Hyperfine enhancement of nuclear driving in a neutral donor

The electron bound to a neutral donor passes a transverse magnetic drive on to the nucleus through the contact hyperfine coupling. I derive the factor by which this changes the drive amplitude, then evaluate it for a model of antimony-123 in silicon.

1. Premises and conventions

S (spin 1/2) and I (any spin) are dimensionless spin operators, so [S_x, S_y] = iS_z and likewise for I. I write S± = S_x ± iS_y and I± = I_x ± iI_y. The static field B > 0 points along z. The coupling A is an energy, and

H₀ = g_e μ_B B S_z − g_n μ_N B I_z + A S·I.

The hyperfine coupling is isotropic, and there is no nuclear quadrupole term. A linearly polarised field B₁ cos ωt along x adds

H₁(t) = B₁ cos ωt M_x, with M_x = g_e μ_B S_x − g_n μ_N I_x.

I abbreviate

ε_e = g_e μ_B B, ε_n = g_n μ_N B, Δ = ε_e + ε_n, λ = A/Δ.

The premises on size are |A| ≪ ε_e and |ε_n| ≪ ε_e, hence |λ| ≪ 1, together with ħω ≪ ε_e and B₁ ≪ B. I place no condition on the ratio A/ε_n. The nuclear spin is held fixed as λ becomes small, and I keep terms linear in B₁.

2. Separating the two electron branches

I split the hyperfine term into a part that conserves S_z and a flip-flop part:

A S·I = A S_z I_z + W, W = (A/2)(S₊I₋ + S₋I₊).

Let D = ε_e S_z − ε_n I_z. Since [S_z, S±] = ±S± and [I_z, I±] = ±I±,

[D, S₊I₋] = (ε_e + ε_n) S₊I₋ = Δ S₊I₋,
[D, S₋I₊] = −Δ S₋I₊.

The anti-Hermitian operator

G = −(λ/2)(S₊I₋ − S₋I₊)

therefore satisfies [D, G] = −W. I pass to the dressed frame with the time-independent unitary operator exp(G), in which every operator X becomes

X̃ = exp(−G) X exp(G) = X + [X, G] + ½[[X, G], G] + …

For the static Hamiltonian the first-order flip-flop term cancels, because W + [D, G] = 0. To second order in A this leaves

H̃₀ = D + A S_z I_z + [A S_z I_z, G] + ½[W, G].

The coefficient of the last term is ½ because [W, G] enters once from W itself and −½ times from the double commutator of D.

The term [A S_z I_z, G] contains a single S₊ or S₋ in each product, so it connects the branches. Its size is of order A²/Δ. A further rotation of order λ² removes it. What remains conserves S_z, so each dressed state carries a label m_s = ±1/2, the electron projection it has when λ → 0.

To first order in A, the nuclear Hamiltonian in branch m_s is

H(m_s) = ε_e m_s − (ε_n − m_s A) I_z.

3. The drive in the dressed frame

The same rotation has to act on M_x. For the electron part I use [S₊, S₋] = 2S_z:

[S_x, S₊I₋ − S₋I₊]
= ½[S₋, S₊] I₋ − ½[S₊, S₋] I₊
= −S_z I₋ − S_z I₊
= −2S_z I_x.

Multiplication by −λ/2 gives

[S_x, G] = λ S_z I_x.

This term conserves S_z and acts on the nucleus. It is the electron-mediated drive.

For the nuclear part, [I₊, I₋] = 2I_z gives

[I_x, S₊I₋ − S₋I₊]
= ½S₊[I₊, I₋] − ½S₋[I₋, I₊]
= S₊I_z + S₋I_z
= 2S_x I_z,

and hence

[I_x, G] = −λ S_x I_z.

This term flips the electron, so it has no matrix element inside a branch. The same holds for the undressed operator S_x.

Collecting the terms that act inside branch m_s, I find

M_x(m_s) = −g_n μ_N I_x + λ g_e μ_B m_s I_x + g_e μ_B O(λ²).

The last entry includes the effect of the further rotation mentioned above. It is smaller than the retained electron-mediated term by one power of λ.

The drive also contains terms that connect the branches, the largest being g_e μ_B B₁ cos ωt S_x. Since ħω ≪ ε_e, this term is far from resonance with an electron flip. Once the static Hamiltonian has been separated into branches, the drive must act twice to leave a branch and return to it. This path contributes at order B₁², beyond the linear order kept here.

4. The enhancement factor

I factor out the bare nuclear drive −g_n μ_N I_x. The first-order factor is

η₁ = 1 − m_s A g_e μ_B/(g_n μ_N Δ).

With g_e μ_B B = Δ − ε_n, the fraction separates:

g_e μ_B/(g_n μ_N Δ) = (Δ − ε_n)/(ε_n Δ) = 1/ε_n − 1/Δ.

Thus

η₁ = 1 − m_s A/ε_n + m_s A/Δ.

The last term has magnitude |λ|/2 and is dropped under the premise |λ| ≪ 1. The result is

η(m_s) = 1 − m_s A/(g_n μ_N B).

The terms omitted from η are of order |λ|(1 + |A/ε_n|). The first part comes from m_s A/Δ. The second comes from the O(λ²) drive term divided by g_n μ_N.

The electron moment g_e μ_B has cancelled from the leading result. A larger electron moment couples more strongly to B₁, but it also raises the electron Zeeman splitting g_e μ_B B in the same proportion.

5. The same factor in the nuclear frequency

The static part found in section 2 contains ε_n − m_s A = ε_n η. Inside one branch, static field and drive therefore combine into

H(m_s, t) = ε_e m_s − g_n μ_N η (B I_z + B₁ cos ωt I_x).

At this order the nucleus responds as if both the static field and the drive field had been multiplied by η. The magnitude |η| is the ratio of the nuclear transition frequency in the neutral donor to the frequency |ε_n|/h without hyperfine coupling. A negative η reverses both effective fields.

A commutator gives an independent check. Let J_y = S_y + I_y. The scalar product S·I commutes with J_y, while [J_y, S_z] = iS_x and [J_y, I_z] = iI_x. Therefore

[J_y, H₀] = iB M_x.

I take the matrix element between two eigenstates |i⟩ and |f⟩ of H₀:

|⟨f|M_x|i⟩| = (|E_i − E_f|/B) |⟨f|J_y|i⟩|.

This identity needs no expansion in λ. For two neighbouring nuclear levels in the same branch, J_y reduces to I_y when λ → 0, because S_y connects different branches. The energy difference becomes |ε_n η|. Since I_x and I_y have matrix elements of equal magnitude between neighbouring nuclear levels,

|⟨f|M_x|i⟩| → |g_n μ_N η| |⟨f|I_x|i⟩|.

The energy spectrum thus returns the factor obtained from the dressed drive operator.

6. From amplitude to inversion time

For a nuclear spin above 1/2, I need to know whether a resonant drive can address one pair of levels. To first order in A the levels of a branch are equally spaced. The second-order term separates the transition frequencies:

½[W, G] = (A²/4Δ)[S₊I₋, S₋I₊].

In the branch m_s = −1/2, the product S₊S₋ gives zero and S₋S₊ gives one. The energy correction is therefore

δE(m) = −(A²/4Δ)⟨m|I₊I₋|m⟩ = −(A²/4Δ)[I(I+1) − m(m−1)],

where m is the nuclear projection. The transition between m and m−1 then has energy

E(m−1) − E(m) = ε_n η − (A²/2Δ)(m−1).

Adjacent transitions differ in energy by A²/(2Δ).

If the drive matrix element is much smaller than this spacing, I can restrict resonant motion to one pair. Its matrix element is

v = |g_n μ_N B₁ η| · ½√[I(I+1) − m(m−1)].

The pair is driven by v cos ωt σ_x, where σ_x exchanges its two states. At resonance, with v also much smaller than the transition energy, I drop the term that oscillates at 2ω in the rotating frame. The remaining Hamiltonian is (v/2)σ_x. Its evolution operator exp(−ivtσ_x/2ħ) inverts the pair when vt/ħ = π, so

t_π = h/(2v).

The Rabi frequency is v/h, and both v and 1/t_π carry the factor |η|.

7. Illustration: a model of antimony-123 in silicon at 1 T

I take the assumed model parameters I = 7/2, A/h = 100 MHz, g_n = 0.7 and g_e = 2. The static field is B = 1 T, and the drive amplitude is B₁ = 0.1 mT. The values below belong to this model.

The bare nuclear frequency is ε_n/h = 5.34 MHz, and the electron frequency is ε_e/h = 28.0 GHz. The expansion parameter is λ = 0.00357, so |λ| is below one hundredth.

For the lower electron branch,

η(−1/2) = 1 + A/(2g_n μ_N B) = 10.37.

For the upper branch,

η(+1/2) = 1 − A/(2g_n μ_N B) = −8.371.

The upper-branch factor is negative, so the effective static field and drive are both reversed there.

As the static field grows, the two factors approach 1 from opposite sides, and the upper-branch factor changes sign at B = 9.37 T. The curves show the leading-order η(m_s) against B, with A/h = 100 MHz and g_n = 0.7 held fixed.

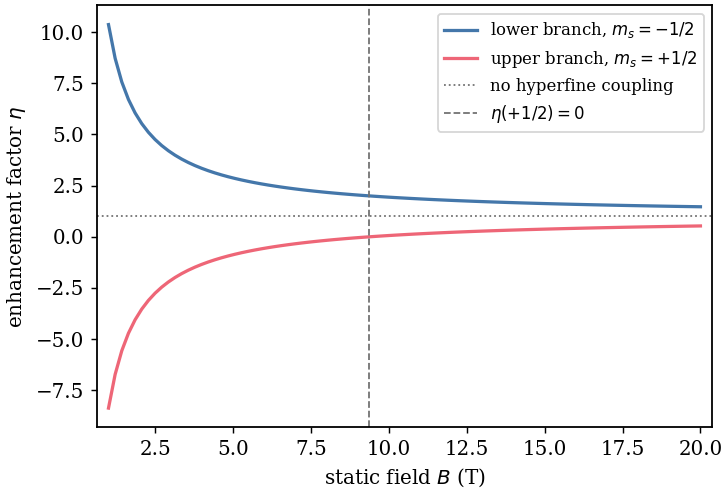

I compare these factors with a numerical diagonalisation of the full 16-level H₀. For the pair m = 1/2 and m = −1/2, dividing the magnitude of the drive matrix element by its bare nuclear value gives 10.37 in the lower branch and 8.368 in the upper branch. Both agree with |η| within one percent.

I now drive this pair in the lower branch. Its transition frequency, including the second-order correction, is 55.43 MHz. The square root in v equals 4, hence

v = 2g_n μ_N B₁ η(−1/2).

The Rabi frequency is v/h = 11.1 kHz. Adjacent transitions are separated by A²/(2Δh) = 179 kHz. The drive matrix element is less than one tenth of this spacing and less than one thousandth of the transition energy, as the pair description requires.

The inversion time is t_π = 45.2 μs. In this model, the applied amplitude of 0.1 mT acts on the nucleus as an effective amplitude of 1.04 mT when the electron occupies the lower branch.